Solubility of interstitial Cr in boron-doped silicon

Problem

Silicon with N_A = 2 × 10¹⁹ cm⁻³ of boron is held at 900 °C (T = 1173 K) in equilibrium with a source that fixes the chemical potential μ of Cr atoms. Cr dissolves interstitially as a single donor, Cr⁰ or Cr⁺, with level E_D. E_F is the Fermi level, E_i its intrinsic value.

Assumed parameters at this temperature (all results are this model's):

• intrinsic carrier density n_i = 4 × 10¹⁸ cm⁻³
• E_D − E_i = 0.20 eV
• degeneracy ratio g = g₊/g₀ = 0.5 (ionised over neutral)
• solubility in intrinsic silicon C_int = 5 × 10¹² cm⁻³

Premises: Cr is dilute, forms no pairs and is left out of the charge balance. Boron is fully ionised. Electrons and holes obey Boltzmann statistics. Doping changes neither n_i, E_D − E_i nor the energy of Cr⁰.

Find (a) the solubility C relative to C_int as a function of E_F, (b) the hole density p and E_F, (c) the value of C and the error of taking Cr as fully ionised, (d) the boron density that doubles the solubility.

Solution

(a) Let ε be the energy of a site holding Cr⁰, relative to the empty site. Ionisation moves an electron from E_D to the reservoir at E_F and costs E_F − E_D. With k the Boltzmann constant, the grand-canonical weights of a site are

empty: 1
Cr⁰: w₀ = g₀ exp[(μ − ε)/kT]
Cr⁺: w₊ = g₊ exp[(μ − ε + E_D − E_F)/kT].

For N_s sites per volume and w₀ + w₊ ≪ 1, the densities are C₀ = N_s w₀ and C₊ = N_s w₊. Hence

C = C₀ + C₊ = C₀{1 + g exp[(E_D − E_F)/kT]}.

At fixed μ and T, C₀ is independent of E_F and cancels in the ratio:

C/C_int = {1 + g exp[(E_D − E_F)/kT]}/{1 + g exp[(E_D − E_i)/kT]}. (1)

Define x = p/n_i = exp[(E_i − E_F)/kT] and B = g exp[(E_D − E_i)/kT]. Then C₊/C₀ = Bx and

C/C_int = (1 + Bx)/(1 + B). (2)

If Cr is fully ionised in both crystals (B ≫ 1 and Bx ≫ 1), this becomes

C/C_int = p/n_i. (3)

(b) Neutrality, p − n = N_A, with electron density n = n_i²/p gives

x − 1/x = N_A/n_i. (4)

With a = N_A/(2n_i) = 2.50, the positive root is

x = a + √(a² + 1) = 5.19,
p = x n_i = 2.08 × 10¹⁹ cm⁻³.

Since kT = 0.1011 eV,

E_i − E_F = kT ln x = 0.167 eV.

(c) B = 0.5 × exp(0.20 eV/0.1011 eV) = 3.62, and Bx = 18.77. From (2),

C/C_int = 4.28,
C = 4.28 × 5 × 10¹² cm⁻³ = 2.14 × 10¹³ cm⁻³.

Both crystals hold C₀ = C_int/(1 + B) = 1.08 × 10¹² cm⁻³, so the whole increase is Cr⁺. The charge left out of (4) is C₊/N_A = 1.0 × 10⁻⁶ of the boron charge, consistent with the premise.

The ionised fraction is B/(1 + B) = 78.3 % in the intrinsic crystal and Bx/(1 + Bx) = 94.9 % in the doped one. Equation (3) gives 5.19, too high relative to (2) by

x(1 + B)/(1 + Bx) − 1 = (x − 1)/(1 + Bx) = 21 %.

(d) Setting (2) equal to 2 gives x₂ = 2 + 1/B = 2.28. From (4),

N_A = n_i(x₂ − 1/x₂) = 7.35 × 10¹⁸ cm⁻³.

The full result (2) is compared with the fully ionised approximation (3) as a function of N_A, at 900 °C with n_i = 4 × 10¹⁸ cm⁻³ and B = 3.62 held fixed. Both curves stay near 1 for N_A ≪ n_i and rise in proportion to N_A for N_A ≫ n_i. Equation (3) always lies above (2), by 21 % at the given boron density and by a fraction that approaches 1/B = 28 % at heavy doping.

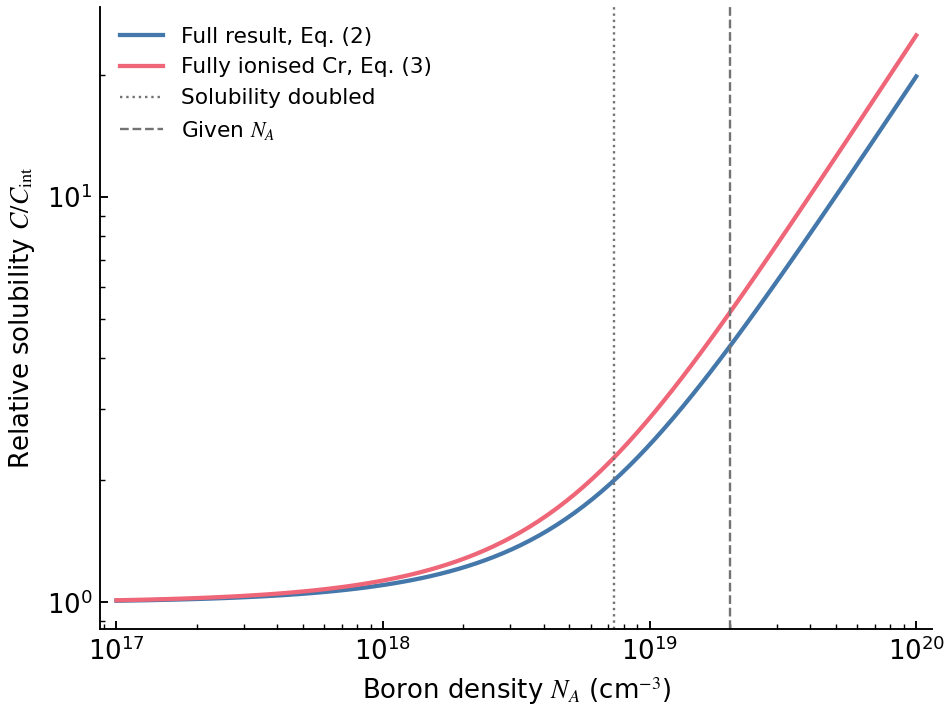

